\section*{The GGA exchange enhancement factor: scaling, limits and crossovers}

\subsection*{Two scaling relations}

We use Hartree atomic units and collinear spins. The exchange energy is
\begin{equation}
E_x[n_\uparrow,n_\downarrow]=-\frac12\sum_\sigma\iint\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' ,
\end{equation}
where $\gamma_\sigma$ is the density matrix of the Kohn--Sham determinant that minimises the kinetic energy at spin density $n_\sigma$. We take this minimiser to be unique, and write $E_x[n]$ for an unpolarised density.

Replacing each orbital $\phi(\mathbf r)$ by $\lambda^{3/2}\phi(\lambda\mathbf r)$ multiplies every kinetic energy by $\lambda^2$, so minimisers map to minimisers. The Coulomb kernel supplies one factor of $\lambda$:
\begin{equation}\label{eq:uniform}
E_x[n_\lambda]=\lambda E_x[n],\qquad n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r).
\end{equation}
Each spin contributes a term fixed by its own density, equal to half the exchange energy of the unpolarised density $2n_\sigma$:
\begin{equation}\label{eq:spin}
E_x[n_\uparrow,n_\downarrow]=\tfrac12\left(E_x[2n_\uparrow]+E_x[2n_\downarrow]\right).
\end{equation}

\subsection*{Dimensional analysis}

A generalised gradient approximation (GGA) sets $E_x[n]=\int f(n,g)\,d^3r$, with $g=|\nabla n|$ and $f$ continuous. Apply Eq.~\eqref{eq:uniform} to a density that, in a large volume, is a triangular wave of small amplitude about $n$ with slope $\pm g$. As the volume grows and the amplitude shrinks, the energy per volume tends to $f(n,g)$. Scaling divides the volume by $\lambda^3$, so
\begin{equation}
f(\lambda^3n,\lambda^4g)=\lambda^4f(n,g).
\end{equation}
Choosing $\lambda=n^{-1/3}$ gives $f=n^{4/3}f(1,g/n^{4/3})$. Factoring out the uniform-gas exchange energy per electron, $\epsilon_x^{\rm unif}=-3k_F/4\pi$ with $k_F=(3\pi^2n)^{1/3}$, we obtain
\begin{equation}\label{eq:form}
E_x[n]=\int n\,\epsilon_x^{\rm unif}(n)\,F_x(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2k_Fn}.
\end{equation}
The dimensionless $s$ is the ratio of the lengths $1/2k_F$ and $n/|\nabla n|$. It obeys $s_\lambda(\mathbf r)=s(\lambda\mathbf r)$, so any enhancement factor $F_x$ satisfies Eq.~\eqref{eq:uniform}. Recovering the uniform gas is a further premise, $F_x(0)=1$.

Inserting Eq.~\eqref{eq:form} into Eq.~\eqref{eq:spin} gives
\begin{equation}
E_x=-C\sum_\sigma\int n_\sigma^{4/3}F_x(s_\sigma)\,d^3r,\qquad C=\frac34\left(\frac6\pi\right)^{1/3}=0.9305,
\end{equation}
where $s_\sigma$ is $s$ evaluated for the density $2n_\sigma$. Hence
\begin{equation}
x_\sigma\equiv\frac{|\nabla n_\sigma|}{n_\sigma^{4/3}}=c\,s_\sigma,\qquad c=2(6\pi^2)^{1/3}=7.7956,
\end{equation}
and $s_\sigma=s$ in an unpolarised system. A gradient term $-\beta\sum_\sigma\int n_\sigma^{4/3}x_\sigma^2\,d^3r$ is therefore equivalent to $F_x=1+\mu s^2$ with
\begin{equation}\label{eq:mu}
\mu=\frac{c^2}{C}\,\beta=\frac{16}{3}(6\pi^5)^{1/3}\beta=65.3\,\beta .
\end{equation}

\subsection*{Small and large gradient}

We study the Perdew--Burke--Ernzerhof (PBE) and Becke (B88) forms,
\begin{equation}
F_P=1+\kappa-\frac{\kappa}{1+\mu s^2/\kappa},\qquad
F_B=1+\frac{\beta}{C}\,\frac{x^2}{1+6\beta x\,\mathrm{arsinh}\,x},
\end{equation}
with $x=cs$ and assumed parameters $\kappa=0.804$, $\mu=0.2195$ and $\beta=0.0042$.

With $s_P=\sqrt{\kappa/\mu}$, the first is $F_P=1+\kappa s^2/(s^2+s_P^2)$. Its geometric series are
\begin{equation}
F_P=\begin{cases}1+\mu s^2\,(1-s^2/s_P^2+\dots), & s\ll s_P,\\ 1+\kappa\,(1-s_P^2/s^2+\dots), & s\gg s_P.\end{cases}
\end{equation}
At the crossover $s_P=1.91$, the excess $F_P-1$ is half its quadratic term and half its limiting value.

For B88, Eq.~\eqref{eq:mu} gives the quadratic coefficient $\mu_B=0.274$. Using $\mathrm{arsinh}\,x=x+O(x^3)$ at small $x$, and $\mathrm{arsinh}\,x=L+O(x^{-2})$ with $L=\ln2x$ at large $x$,
\begin{equation}\label{eq:becke}
F_B=\begin{cases}1+\mu_Bs^2\,(1-6\beta c^2s^2+\dots), & s\to0,\\[4pt] \dfrac{x}{6CL}+1-\dfrac{1}{36C\beta L^2}+\dots, & s\to\infty.\end{cases}
\end{equation}
Thus $F_B$ grows without bound. Its excess falls to half the quadratic term where $6\beta x\,\mathrm{arsinh}\,x=1$, at $s_B=1.59$.

The two forms bend away from their quadratic terms at nearly the same gradient, as the logarithmic plot of $F_x-1$ against $s$ shows for $\kappa=0.804$, $\mu=0.2195$ and $\beta=0.0042$. They stay close to each other up to the crossovers $s_B$ and $s_P$ and separate beyond them, where the PBE excess levels off at $\kappa$ while the B88 excess keeps rising.

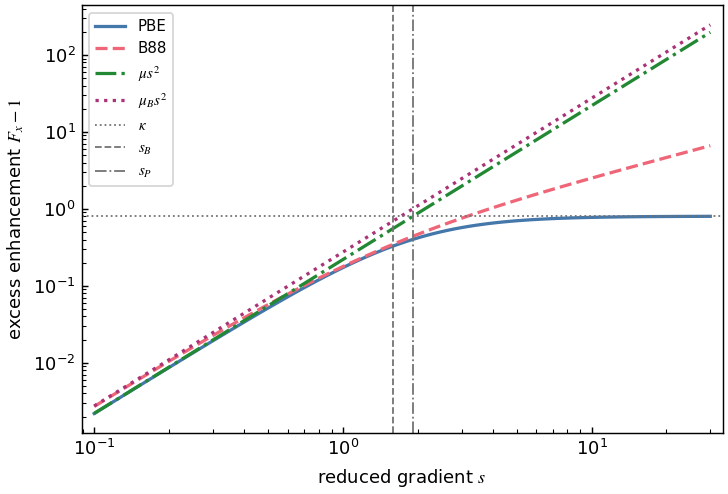

\subsection*{Small and large polarisation}

For a position-independent $\zeta=(n_\uparrow-n_\downarrow)/n$ we have $2n_\sigma=(1\pm\zeta)n$, and $F_x$ in Eq.~\eqref{eq:form} is replaced by
\begin{equation}
\mathcal F(\zeta,s)=\tfrac12\sum_\pm(1\pm\zeta)^{4/3}F_x\!\left((1\pm\zeta)^{-1/3}s\right).
\end{equation}
Odd powers of $\zeta$ cancel, and for smooth $F_x$
\begin{equation}
\mathcal F=F_x+\frac{\zeta^2}{18}\left(4F_x-4sF_x'+s^2F_x''\right)+O(\zeta^4).
\end{equation}
At small $s$ the coefficient of $\zeta^2$ is $(2-\mu s^2)/9$, so a weak gradient reduces the exchange energy gained by polarising.

Near full polarisation, put $\delta=1-\zeta$ and $s_1=2^{-1/3}s$. Expanding the majority term gives
\begin{equation}
\mathcal F=2^{1/3}\Big[F_x(s_1)-\frac\delta6\big(4F_x(s_1)-s_1F_x'(s_1)\big)\Big]+\tfrac12\delta^{4/3}F_x(\delta^{-1/3}s)+O(\delta^2).
\end{equation}
At fixed $s>0$ the minority spin enters the large-gradient regime as $\delta\to0$. Its term is then of order $\delta^{4/3}$ for PBE and $\delta/|\ln\delta|$ for B88. For $s<s_P$, its PBE crossover lies at $\delta=(s/s_P)^3$.

\subsection*{A jellium surface}

Let the positive background fill $z<0$, with density $\bar n=3/4\pi r_s^3$ and Fermi wave number $\bar k=(9\pi/4)^{1/3}/r_s$. We assume the neutral, unpolarised model profile
\begin{equation}
n=\bar n\,t,\qquad t=\frac1{1+e^u},\qquad u=\frac za .
\end{equation}
Since $|dt/du|=t(1-t)$,
\begin{equation}\label{eq:sz}
s=s_0\,\frac{1-t}{t^{1/3}}=\frac{s_0\,e^u}{(1+e^u)^{2/3}},\qquad s_0=\frac1{2\bar ka}.
\end{equation}
The reduced gradient rises monotonically, from $s_0e^u(1-\frac23e^u+\dots)$ in the bulk to $s_0e^{u/3}(1-\frac23e^{-u}+\dots)$ in the vacuum. With $p=s_0/s_P$, these expansions place the point $s=s_P$ at
\begin{equation}
\frac{z_P}{a}=\begin{cases}3\ln(1/p)+2p^3+\dots, & p\ll1,\\ -\ln p+2/(3p)+\dots, & p\gg1.\end{cases}
\end{equation}
It crosses the background edge at $p=2^{2/3}$, which we take as the boundary between wide and sharp surfaces.

Far in the vacuum, $n_\sigma^{1/3}x\to1/a$ and $L\simeq\ln(2cs_0)+z/3a$. By Eq.~\eqref{eq:becke} the B88 energy per electron decays as an inverse distance, while the PBE one decays exponentially:
\begin{equation}
\epsilon_x^{\rm unif}F_B\simeq-\frac1{2(z+z_1)},\qquad
\epsilon_x^{\rm unif}F_P\simeq-\frac{3\bar k}{4\pi}(1+\kappa)\,e^{-z/3a},
\end{equation}
where $z_1=3a\ln(2cs_0)$.

\subsection*{Wide and sharp surfaces}

The surface exchange energy $\sigma_x$ is the energy per area minus that of uniform gas filling $z<0$. Neutrality lets us write the subtracted term as $\epsilon_x^{\rm unif}(\bar n)\int n\,dz$, so
\begin{equation}\label{eq:sigma}
\sigma_x=\frac{\bar k^4a}{4\pi^3}\left[H-\int_{-\infty}^{\infty}t^{4/3}(F_x-1)\,du\right],
\end{equation}
\begin{equation}
H=\int_0^1\frac{1-t^{1/3}}{1-t}\,dt=3-\frac{\pi}{2\sqrt3}-\frac32\ln3=0.445.
\end{equation}
The bracket depends on $r_s$ and $a$ through $\bar ka$, so $\sigma_x\propto r_s^{-3}$ at fixed $\bar ka$. For PBE the bracket is $H-\kappa G(p)$, with
\begin{equation}
G(p)=p^2\int_0^1\frac{t^{1/3}(1-t)}{t^{2/3}+p^2(1-t)^2}\,dt .
\end{equation}

\paragraph{Wide surface, $p\ll1$.} Separating the quadratic term gives
\begin{equation}
G=\frac9{10}p^2-p^4J,\qquad J=\int_0^1\frac{t^{-1/3}(1-t)^3}{t^{2/3}+p^2(1-t)^2}\,dt>0 .
\end{equation}
Split $J$ at $t=\eta$, with $p^3\ll\eta\ll1$. The vacuum side contributes $\ln\eta+3\ln(1/p)$ and the rest $-\ln\eta-11/6$, so
\begin{equation}\label{eq:wide}
G=\frac9{10}p^2-p^4\left(3\ln\frac1p-\frac{11}6\right)+o(p^4).
\end{equation}
Since $J>0$, Eq.~\eqref{eq:wide} requires $p$ well below $e^{-11/18}=0.543$, where its parenthesis changes sign.

\paragraph{Sharp surface, $p\gg1$.} Split $G$ at $1-t=\eta$, with $1/p\ll\eta\ll1$. The bulk side contributes $\ln(p\eta)$ and the rest $-\ln\eta-H$, so
\begin{equation}
G=\ln p-H+o(1).
\end{equation}
As $a\to0$ at fixed $r_s$, the PBE $\sigma_x$ vanishes from below as $a\ln a$, whereas the truncation $F_x=1+\mu s^2$ diverges as $-1/a$. Because $G$ increases monotonically from zero to infinity, the PBE $\sigma_x$ changes sign once, where $\kappa G=H$, at $p=1.56$.

\subsection*{Numbers for sodium-density jellium}

Take $r_s=3.99$ and an assumed width $a=1$ bohr; the results belong to this model profile. Then $\bar k=0.481$ bohr$^{-1}$, $s_0=1.04$ and $p=0.543$. Equation~\eqref{eq:sz} gives:

\begin{center}
\begin{tabular}{rccc}
\hline
$z/a$ & $s$ & $F_P$ & $F_B$\\
\hline
$-2$ & 0.129 & 1.004 & 1.004\\
$0$ & 0.655 & 1.084 & 1.090\\
$2$ & 1.86 & 1.391 & 1.426\\
$4$ & 3.90 & 1.648 & 2.005\\
$6$ & 7.67 & 1.757 & 2.965\\
\hline
\end{tabular}
\end{center}

Both gradient crossovers lie outside the background: $s=s_B$ at 1.63 bohr and $s=s_P$ at 2.07 bohr. The tail offset is $z_1=8.36$ bohr. An imposed uniform polarisation would take the minority spin at $z=0$ through its PBE crossover at $\zeta=0.960$.

The model surface is on the wide side of $p=2^{2/3}$. It would reach that boundary at $a=0.342$ bohr for this $r_s$, or at $r_s=11.7$ for this $a$. However, $p$ is within one percent of $e^{-11/18}$, so we evaluate the full integral: $G=0.156$, against 0.266 from the quadratic term.

Equation~\eqref{eq:sigma} then gives $\sigma_x=0.299$ J/m$^2$ for $F_x=1$, 0.215 J/m$^2$ for PBE and 0.205 J/m$^2$ for B88. Truncating $F_P$ at $1+\mu s^2$ gives 0.156 J/m$^2$, which overstates the PBE gradient lowering by a factor of 1.70.